# Cohesive-zone length and the mesh limit for a weak dielectric

**Student:** I want to simulate a crack in a porous SiCOH layer with cohesive elements. What sets the element size?

**Lecturer:** The length of the zone in which the crack faces still pull on each other. We derive it from these premises:

1. The body is homogeneous, isotropic and linear elastic, with small strains, in plane strain. Its modulus is $E'=E/(1-\nu^2)$, where $E$ is Young's modulus and $\nu$ Poisson's ratio.
2. The crack is straight and loaded in mode I, symmetrically about its plane $y=0$.
3. The plane ahead of the crack stays closed while its normal stress is below the strength $S$. Once it opens, the faces carry the constant tensile traction $S$ until the opening $\delta$ reaches $\delta_c$. Beyond that they carry none.
4. The zone length $l$ is small against $R$, the distance from the zone to the nearest boundary or other feature of the body. The zone then sits in an unbounded body with a semi-infinite crack, and far away the stress ahead tends to $K/\sqrt{2\pi x}$, with $K>0$ the applied stress intensity factor. This is small-scale yielding.

The toughness $G$ is the work of separation per unit area:

$$G=\int_0^{\delta_c}S\,d\delta=S\,\delta_c .$$

Put the origin at the front of the zone. The zone occupies $-l<x<0$, and the traction-free crack occupies $x<-l$.

## Elastic field

**Student:** That is a boundary-value problem with an unknown length in it. How do you get a field?

**Lecturer:** With one analytic function $Z(z)$, $z=x+iy$, and its antiderivative $\hat Z$, so $\hat Z'=Z$. Take

$$\sigma_{xx}=\mathrm{Re}\,Z-y\,\mathrm{Im}\,Z',\quad
\sigma_{yy}=\mathrm{Re}\,Z+y\,\mathrm{Im}\,Z',\quad
\sigma_{xy}=-y\,\mathrm{Re}\,Z',$$

$$2\mu u_x=(1-2\nu)\,\mathrm{Re}\,\hat Z-y\,\mathrm{Im}\,Z,\qquad
2\mu u_y=2(1-\nu)\,\mathrm{Im}\,\hat Z-y\,\mathrm{Re}\,Z,$$

where $\mu=E/[2(1+\nu)]$ is the shear modulus.

**Student:** Why should I accept that as elasticity?

**Lecturer:** Differentiate, using $\partial_x f(z)=f'$ and $\partial_y f(z)=if'$. For equilibrium along $x$,

$$\partial_x\sigma_{xx}+\partial_y\sigma_{xy}
=(\mathrm{Re}\,Z'-y\,\mathrm{Im}\,Z'')+(-\mathrm{Re}\,Z'+y\,\mathrm{Im}\,Z'')=0,$$

and along $y$,

$$\partial_x\sigma_{xy}+\partial_y\sigma_{yy}
=-y\,\mathrm{Re}\,Z''+(-\mathrm{Im}\,Z'+\mathrm{Im}\,Z'+y\,\mathrm{Re}\,Z'')=0 .$$

The normal strains follow from the displacements:

$$2\mu\,\partial_xu_x=(1-2\nu)\mathrm{Re}\,Z-y\,\mathrm{Im}\,Z',\qquad
2\mu\,\partial_yu_y=(1-2\nu)\mathrm{Re}\,Z+y\,\mathrm{Im}\,Z'.$$

These equal $\sigma_{xx}-\nu(\sigma_{xx}+\sigma_{yy})$ and $\sigma_{yy}-\nu(\sigma_{xx}+\sigma_{yy})$, which is Hooke's law in plane strain. For shear, $\mu(\partial_yu_x+\partial_xu_y)=-y\,\mathrm{Re}\,Z'=\sigma_{xy}$.

On $y=0$ the shear stress vanishes and $\sigma_{yy}=\mathrm{Re}\,Z$. Since $E'=2\mu/(1-\nu)$, the upper face moves by $u_y=(2/E')\,\mathrm{Im}\,\hat Z$. The lower face moves oppositely, so the opening is

$$\delta=\frac{4}{E'}\,\mathrm{Im}\,\hat Z\big|_{\text{upper face}} .$$

**Student:** What must $Z$ satisfy?

**Lecturer:** Four conditions:

- $\mathrm{Im}\,Z=0$ for $x>0$, because the closed plane has $u_y=0$.
- $\mathrm{Re}\,Z=S$ on both faces for $-l<x<0$.
- $\mathrm{Re}\,Z=0$ on both faces for $x<-l$.
- $\sqrt z\,Z\to K/\sqrt{2\pi}$ far away.

There are no point forces or dislocations at the ends of the zone, so $(z-z_0)Z\to0$ at $z_0=0$ and at $z_0=-l$.

Consider

$$Z_0(z)=\frac{2S}{\pi}\arctan\sqrt{\frac{l}{z}},$$

with principal values and the plane cut along $x\le0$. The square root then has positive real part, where the principal arctangent is analytic.

For $x>0$, $Z_0$ is real. On the upper face put $x=-r$, which gives $\sqrt{l/z}=-i\sqrt{l/r}$. Behind the zone, $r>l$, and

$$Z_0=-\,i\,\frac{2S}{\pi}\,\mathrm{artanh}\sqrt{l/r},$$

whose real part is zero. Inside the zone, $r<l$, use $\arctan t=\pi/2-\arctan(1/t)$, valid for $\mathrm{Re}\,t>0$, and approach the face from that side:

$$Z_0=S-i\,\frac{2S}{\pi}\,\mathrm{artanh}\sqrt{r/l}.$$

Its real part is $S$. The lower face has the complex conjugate values, so both traction conditions hold.

## Fixing the length by the load

**Student:** You produced that function from nowhere. Another one might meet the same tractions.

**Lecturer:** Let $Z$ be any solution in this representation, and let $D=Z-Z_0$. On the faces $\mathrm{Re}\,D=0$. Because $D$ is real for $x>0$, the reflection principle gives $D=ia$ on the upper face and $D=-ia$ on the lower one, with $a$ real. There $\sqrt z=i\sqrt r$ and $-i\sqrt r$, respectively. Hence $\sqrt z\,D=-a\sqrt r$ on both sides, and $\sqrt z\,D$ continues analytically across the cut.

At $z=0$ and $z=-l$ its singularities are weaker than a pole, hence removable. At infinity it is bounded, since $Z$ and $Z_0$ both fall off as $z^{-1/2}$. By Liouville's theorem it is a constant $C$:

$$Z=Z_0+\frac{C}{\sqrt z},\qquad C\ \text{real}.$$

**Student:** Then there is a free constant. Why drop it?

**Lecturer:** The cohesive law excludes both signs.

- If $C>0$, the stress ahead grows without bound as $x\to0^+$ and exceeds $S$ on a plane that is supposed to be closed.
- If $C<0$, the added term contributes $(8C/E')\sqrt r$ to the opening. The part from $Z_0$ starts as $r^{3/2}$, so close to the front the faces would overlap.

Thus $C=0$. The stress ahead is then $(2S/\pi)\arctan\sqrt{l/x}<S$, as premise 3 demands.

Now use the far field. For small $t$, $\arctan t\to t$, so

$$\sqrt z\,Z_0\to\frac{2S\sqrt l}{\pi}=\frac{K}{\sqrt{2\pi}}
\quad\Longrightarrow\quad
K=2S\sqrt{\frac{2l}{\pi}},\qquad l=\frac{\pi}{8}\frac{K^2}{S^2}.$$

## Fixing the load by the toughness

**Student:** That length depends on the load. My input file has a toughness, not a $K$. Are you about to insert $K^2=E'G$?

**Lecturer:** No, we can derive it. The crack starts to grow when the opening at the rear end of the zone, $r=l$, reaches $\delta_c$. So compute that opening.

Choose $\hat Z=0$ at the front. Going from $0$ to $-r$ along the upper face,

$$\mathrm{Im}\,\hat Z(-r)=-\int_0^r\mathrm{Im}\,Z_0(-s)\,ds
=\frac{2S}{\pi}\int_0^r\mathrm{artanh}\sqrt{s/l}\;ds,\qquad r\le l .$$

At $r=l$, substitute $s=lv^2$:

$$\int_0^l\mathrm{artanh}\sqrt{s/l}\;ds
=l\int_0^1 2v\,\mathrm{artanh}\,v\;dv
=l\Big[(v^2-1)\,\mathrm{artanh}\,v+v\Big]_0^1=l .$$

The bracket is an antiderivative because the derivative of $\mathrm{artanh}\,v$ is $1/(1-v^2)$. At $v\to1$ the factor $v^2-1$ suppresses the logarithm. Therefore

$$\delta(l)=\frac{4}{E'}\,\frac{2S}{\pi}\,l=\frac{8Sl}{\pi E'} .$$

**Student:** Does the traction really equal $S$ everywhere in the zone at that moment?

**Lecturer:** Yes. The integrand is positive, so the opening rises steadily from zero at the front to $\delta(l)$ at the rear. When $\delta(l)=\delta_c$, every interior point of the zone has an opening between $0$ and $\delta_c$, where the law prescribes $S$.

Set $\delta(l)=\delta_c=G/S$:

$$\frac{8Sl}{\pi E'}=\frac{G}{S}
\quad\Longrightarrow\quad
\boxed{\,l=\frac{\pi}{8}\,\frac{E'G}{S^2}\,}$$

Comparing this with $l=\pi K^2/(8S^2)$ gives $K^2=E'G$ at the onset of growth. Your relation is a result here, not an input.

## From length to mesh

**Student:** And the element size?

**Lecturer:** Let the elements along the crack plane have equal length $h$, and ask for $N$ whole elements inside the zone. They occupy $Nh$, which must fit into $l$:

$$h\le\frac{l}{N}=\frac{\pi}{8N}\,\frac{E'G}{S^2}.$$

**Student:** My zone will move through a fixed mesh. Is that condition still enough?

**Lecturer:** It is necessary. It is also sufficient when an end of the zone coincides with a node. For an arbitrary position, the first node inside the zone lies less than $h$ from its end. The next $N$ elements therefore end within a distance $(N+1)h$. So $h\le l/(N+1)$ guarantees $N$ whole elements at every position.

**Student:** If the mesh is too coarse, may I lower $S$ and keep $G$?

**Lecturer:** Within the premises, yes. For a prescribed $h$, solve the mesh condition for the strength:

$$S\le\sqrt{\frac{\pi E'G}{8Nh}} .$$

The critical opening must then be reset to $\delta_c=G/S$. The value of $K$ at the onset of growth is unchanged, because $K^2=E'G$ does not contain $S$. But halving $S$ makes $l$ four times as long, and premise 4 has to survive that.

**Student:** How do I judge whether it does?

**Lecturer:** Compare the stress at $x=R$ ahead of the front with the far-field form $K/\sqrt{2\pi R}$. With $t=\sqrt{l/R}$, their ratio is $\arctan(t)/t$. For $t>0$ we have $\arctan t>t-t^3/3$, because the derivatives obey $1/(1+t^2)>1-t^2$. The relative shortfall is therefore

$$1-\frac{\arctan t}{t}<\frac{t^2}{3}=\frac{l}{3R}.$$

## Numerical illustration

**Student:** Put in numbers for a porous SiCOH layer.

**Lecturer:** I take a homogeneous model layer of that kind. All its parameters are assumed: $E$ = 5 GPa, $\nu$ = 0.25, $G$ = 3 J/m², $S$ = 200 MPa and $R$ = 2000 nm. I ask for $N$ = 5 elements in the zone.

- The plane-strain modulus is $E'=E/(1-\nu^2)$ = 5.33 GPa.
- The critical opening is $\delta_c=G/S$ = 15 nm.
- The zone length is $l=\pi E'G/(8S^2)$ = 157 nm.
- The mesh limit is $h\le l/N$, with $l/N$ = 31.4 nm.
- For $N$ whole elements at every position of the zone, the limit becomes $l/(N+1)$ = 26.2 nm.

The stress shortfall at $x=R$ is 2.5 %, below the bound $l/(3R)$ = 2.6 %. For this model layer, cohesive elements at most 26.2 nm long thus guarantee 5 whole elements in the zone at every position.

Close to the front, the far-field form $K/\sqrt{2\pi x}$ rises above the strength, while the stress ahead of the cohesive zone stays below $S$; towards $x=R$ the two curves nearly merge. They show the normal stress on the closed plane against the distance $x$ ahead of the front at the onset of growth, with $E$ = 5 GPa, $\nu$ = 0.25, $G$ = 3 J/m² and $S$ = 200 MPa held fixed.

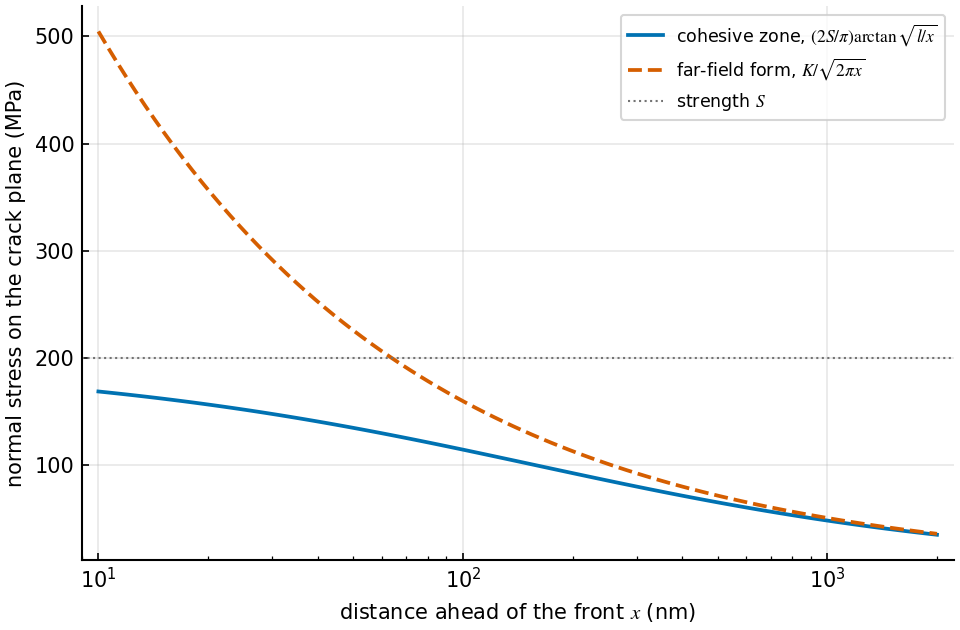

